# Three-body induction at a water molecule: double donor versus donor–acceptor

A water molecule A is held by two hydrogen bonds to hydroxyl groups B and C on a model gate-oxide surface. It is a **double donor** (DD) if it donates a hydrogen to both groups. It is a **donor–acceptor** (DA) if it donates one to B and accepts one from C.

**Question.** How does the non-additive energy of this trio respond, in sign and size, when we change a bond direction, a distance, the angle, the polarisability and charges, or the applied field?

## Model and conventions

We use SI units and these premises:

- A is a point site at its oxygen nucleus, with a linear, isotropic polarisability $\alpha=4\pi\varepsilon_0\alpha'$. Here $\alpha'$ is the polarisability volume.
- B and C are fixed, non-polarisable point charges in vacuum. They are the model's whole description of the surface.
- A group that accepts a hydrogen bond from A is represented by its oxygen, a charge $-q$ at distance $R_-$. A group that donates one is represented by its hydrogen, a charge $+q$ at distance $R_+$.
- The angle B–A–C is $\theta$, measured in radians in formulas.
- The permanent charges of A are fixed. Their Coulomb energy with B and C, like that of B with C, is a sum over pairs and has no non-additive part.

The assumed parameters are $\alpha'$ = 1.5 Å³, $q$ = 0.4 $e$, $R_-$ = 2.8 Å, $R_+$ = 1.8 Å and $\theta$ = 110°. All energies below belong to this model.

## The three-body term

An induced dipole $\boldsymbol\mu$ in a static field $\mathbf F$ has the energy $\mu^2/(2\alpha)-\boldsymbol\mu\cdot\mathbf F$. The minimum lies at $\boldsymbol\mu=\alpha\mathbf F$ and gives the induction energy

$$E(\mathbf F)=-\tfrac12\alpha|\mathbf F|^2. \tag{1}$$

Let $\mathbf F_B$ and $\mathbf F_C$ be the fields of the two groups at A. The three-body energy is what remains after the effect of each separate neighbour is subtracted:

$$E_3=E(\mathbf F_B+\mathbf F_C)-E(\mathbf F_B)-E(\mathbf F_C)+E(\mathbf 0)=-\alpha\,\mathbf F_B\cdot\mathbf F_C. \tag{2}$$

This is the energy of the dipole $\alpha\mathbf F_B$, induced by B, in the field of C. We call $E_3<0$ **cooperative** and $E_3>0$ **anticooperative**.

Let $\mathbf n_B$ be the unit vector from A to B. Then $\mathbf F_B=-q_B\mathbf n_B/(4\pi\varepsilon_0R_{AB}^2)$, and likewise for C. With $\mathbf n_B\cdot\mathbf n_C=\cos\theta$,

$$E_3=-\frac{\alpha' q_Bq_C\cos\theta}{4\pi\varepsilon_0R_{AB}^2R_{AC}^2}. \tag{3}$$

For $E_3\neq0$, logarithmic differentiation gives the first-order response:

$$\frac{\delta E_3}{E_3}=\frac{\delta\alpha}{\alpha}+\frac{\delta q_B}{q_B}+\frac{\delta q_C}{q_C}-2\frac{\delta R_{AB}}{R_{AB}}-2\frac{\delta R_{AC}}{R_{AC}}-\tan\theta\,\delta\theta. \tag{4}$$

## Change 1: reverse one hydrogen bond

**Reasoning.** The field at A points towards a negative charge and away from a positive one. In DD the two fields enclose the obtuse angle $\theta$, so they partly cancel and $E_3>0$. Turning C into a donor reverses its field, and the enclosed angle becomes the acute $\pi-\theta$. The charge also moves inwards from $R_-$ to $R_+$. We expect a change of sign and a larger magnitude, by the factor $-(R_-/R_+)^2$ = −2.42.

**Calculation.** Equation (3) gives +19.2 meV for DD and −46.5 meV for DA. The summed pair induction energies, $E(\mathbf F_B)+E(\mathbf F_C)$, are −56.2 meV and −193 meV. The three-body term thus removes 34.2% of the pair stabilisation in DD and adds 24.1% in DA.

Reversing B as well applies the same factor again. The resulting double acceptor is anticooperative, with +113 meV.

## Change 2: stretch the bond to C by 10%

**Reasoning.** The field of C weakens and keeps its direction, so $E_3$ keeps its sign and moves towards zero. Equation (4) predicts a loss of 20% in magnitude. Because $R^{-2}$ is convex, this tangent estimate overstates the loss.

**Calculation.** For a fractional stretch $s$, equation (3) is multiplied by $(1+s)^{-2}$, a loss of 17.4%. The energy falls to 15.9 meV in DD and rises to −38.5 meV in DA.

The same derivative, taken at fixed $\theta$, gives the radial component of the three-body force on C, counted positive away from A:

$$f=-\frac{\partial E_3}{\partial R_{AC}}=\frac{2E_3}{R_{AC}}.$$

At the starting geometry this component is +13.7 meV/Å in DD and −51.7 meV/Å in DA. Through the polarisation of A, group B therefore pushes C outwards in DD and pulls it inwards in DA.

## Change 3: open or close the angle

**Reasoning.** Opening the angle by 10° makes the fields more nearly antiparallel in DD and more nearly parallel in DA, so both magnitudes grow. Equation (4) predicts a gain of 48.0%. This is an overestimate, because $-\cos\theta$ is concave for obtuse angles.

Closing the angle to 80° passes through the right angle, where $E_3$ vanishes, so both signs reverse. The expansion $\cos\theta\approx\pi/2-\theta$ predicts a factor of −0.50.

**Calculation.** The ratio of cosines gives a gain of 46.2% on opening and a factor of −0.508 on closing. At the acute angle DD is the cooperative arrangement, with −9.76 meV, and DA is anticooperative, with +23.6 meV.

## Change 4: trade charge for polarisability

Raise $\alpha$ by 20% and lower both charges by 10%.

**Reasoning.** The energy is linear in $\alpha$ and in each charge, so the three contributions to equation (4) cancel. For a fractional reduction $s$ of the charges, the full factor is

$$(1+2s)(1-s)^2=1-3s^2+2s^3.$$

We expect unchanged signs and a second-order loss of about $3s^2$, or 3%.

**Calculation.** Equation (3) gives a loss of 2.80% in both arrangements.

## Change 5: make the groups neutral

Give each group an opposite charge, an assumed distance $d$ = 1.0 Å farther out on the same ray from A.

**Reasoning.** The added charge is more distant, so it cancels part of the field without reversing it. The field of a group whose nearer charge lies at distance $R$ is multiplied by

$$g(R)=1-\frac{R^2}{(R+d)^2},\qquad 0<g<1.$$

The signs survive. Since $g$ decreases with $R$, we expect DD, with two distant charges, to shrink by a larger fraction than DA.

**Calculation.** We find $g(R_-)$ = 0.457 and $g(R_+)$ = 0.587. The DD energy is multiplied by $g(R_-)^2$ = 0.209, and the DA energy by $g(R_-)g(R_+)$ = 0.268. For $d\ll R$, $g$ approaches $2d/R$, so the distance law of these neutral groups becomes $R_{AB}^{-3}R_{AC}^{-3}$.

## Change 6: apply a uniform field

Add a field $\mathbf F_0$ of 1 V/nm, directed from A towards B. It enters all four arguments of $E$ in equation (2).

**Reasoning.** Expanding equation (1) produces new terms in $F_0^2$, $\mathbf F_0\cdot\mathbf F_B$ and $\mathbf F_0\cdot\mathbf F_C$. None contains both neighbours, so each cancels in the four-term difference. We expect no change in $E_3$. The total induction energy shifts by

$$-\alpha\,\mathbf F_0\cdot(\mathbf F_B+\mathbf F_C)-\tfrac12\alpha F_0^2.$$

In DA this shift is negative, because both group fields have positive components along $\mathbf F_0$.

**Calculation.** The total induction energy of DA goes from −239 meV to −254 meV. The four-term difference stays at −46.5 meV.

## Results side by side

Each change is applied separately to the starting model.

| Change | $E_3$, DD (meV) | $E_3$, DA (meV) |
|---|---|---|
| Starting model | 19.2 | −46.5 |
| Bond to C stretched | 15.9 | −38.5 |
| Angle opened to 120° | 28.1 | −68.0 |
| Angle closed to 80° | −9.76 | 23.6 |
| Charge traded for polarisability | 18.7 | −45.2 |
| Neutral groups | 4.02 | −12.5 |
| Uniform field | 19.2 | −46.5 |

In every row DD and DA have opposite signs. The sign of $E_3$ is that of $-q_Bq_C\cos\theta$, with $q_B$ and $q_C$ the charges nearest to A. It reverses when one hydrogen bond is reversed or when the angle crosses a right angle, while the distances, the polarisability and the sizes of the charges change its magnitude but not its sign.

The three-body energy $E_3$ is plotted against $\theta$ for the charged groups of the starting model and for the neutral groups with $d$ = 1.0 Å, at fixed $\alpha'$ = 1.5 Å³, $q$ = 0.4 $e$, $R_-$ = 2.8 Å and $R_+$ = 1.8 Å. All four curves cross zero at the right angle, with DD cooperative at acute angles and DA cooperative at obtuse ones. Making the groups neutral flattens both curves without moving this crossing.

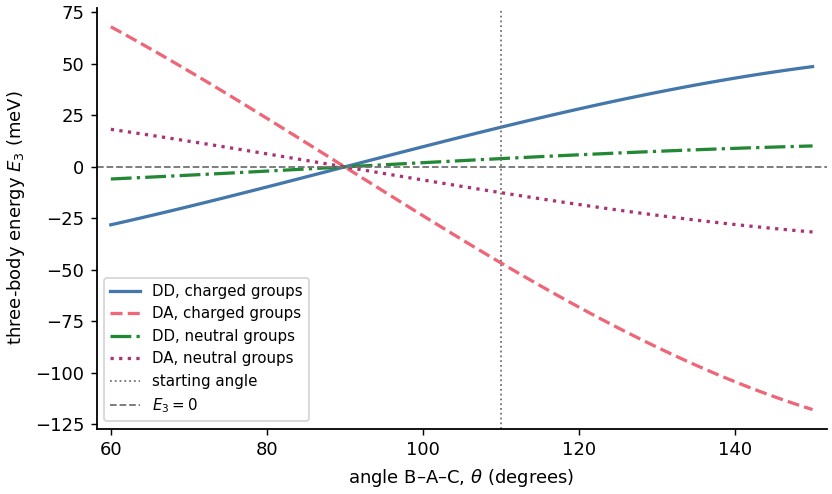

